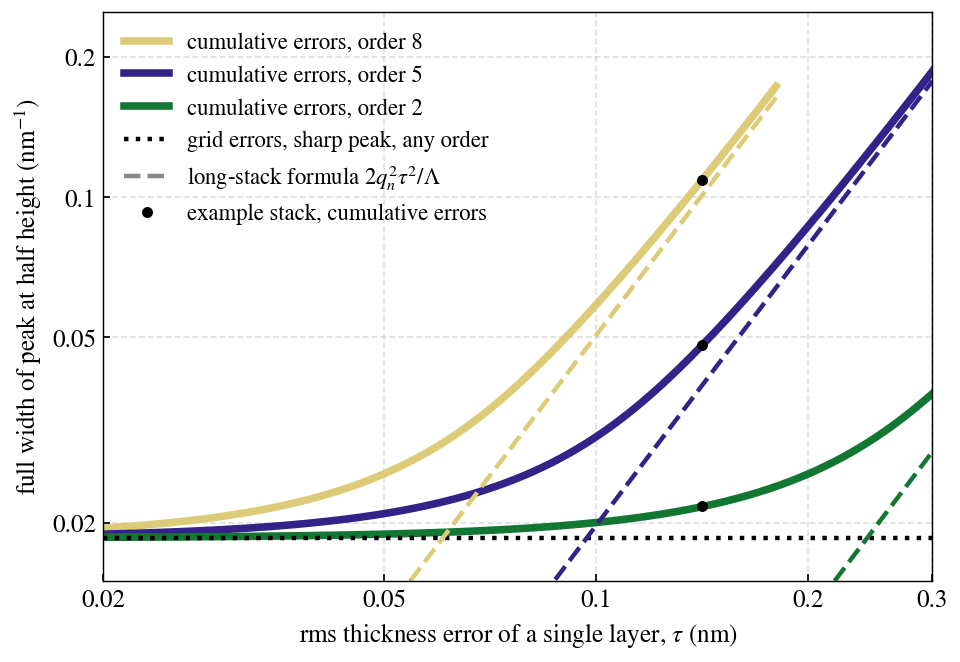

The curves are calculated for X-ray diffraction from 30 periods of 3 nm SiGe and 7 nm Si. They link a peak width, read from a diffraction scan, to the rms thickness error $\tau$ of single layers, which cross-section microscopy could measure layer by layer.

1. **Start at the left edge, where the solid curves gather just above the dotted line.** With small errors, only the finite length of the stack limits the sharpness of a peak. Divide 5.57 by the height of the dotted line and you recover the total thickness, 30 × 10 nm.

2. **Move right and note which curve lifts off first.** A misplaced interface shifts the phase of the scattered wave by wavevector times displacement. The same error in nanometres therefore does more harm at a higher diffraction order.

3. **Follow the dashed lines down to the dotted one.** The yellow line arrives near $\tau=0.06$ nm and the blue near 0.097 nm, a ratio of about 8/5, the orders inverted. Predict the green crossing from this rule, then check it. The long-stack width depends on order and error only through their product, because $q_n=2\pi n/\Lambda$, with $n$ the order and $\Lambda$ the 10 nm period.

4. **Check the steepness of the dashed lines.** Doubling $\tau$ quadruples the width. When each layer starts where the last one ended, position errors perform a random walk whose variance grows by $\tau^2$ per layer. Registry is lost after a distance proportional to $1/\tau^2$, and the peak width is the inverse of such a distance.

5. **Turn a width into an error, starting from the middle black point.** Go horizontally to the blue dashed line and you read about 0.155 nm; drop straight down from the point instead and you find the smaller error actually put in. From the lowest point, the dashed route gives about 0.26 nm, nearly double the input. The long-stack formula blames disorder for all the width, including the part due to finite length. Use a high, strong order, or read from the solid curve.

6. **Now see that the three black points share one vertical line.** One stack has one $\tau$, so widths from different orders must agree on it. This tests the cumulative model before any microscope is used.

7. **Finally, put the microscope's $\tau$ on the horizontal axis and the diffraction width on the vertical.** At the black points' $\tau$, order 8 is about six times as wide on the solid curve as on the dotted line, though single layers have the same spread of thickness in both cases. On the dotted line, interfaces scatter about a fixed grid, so a thick layer tends to be followed by a thin one. Together, the two measurements reveal whether errors accumulate or compensate, provided that instrumental broadening is removed and the beam averages over many independently disordered columns.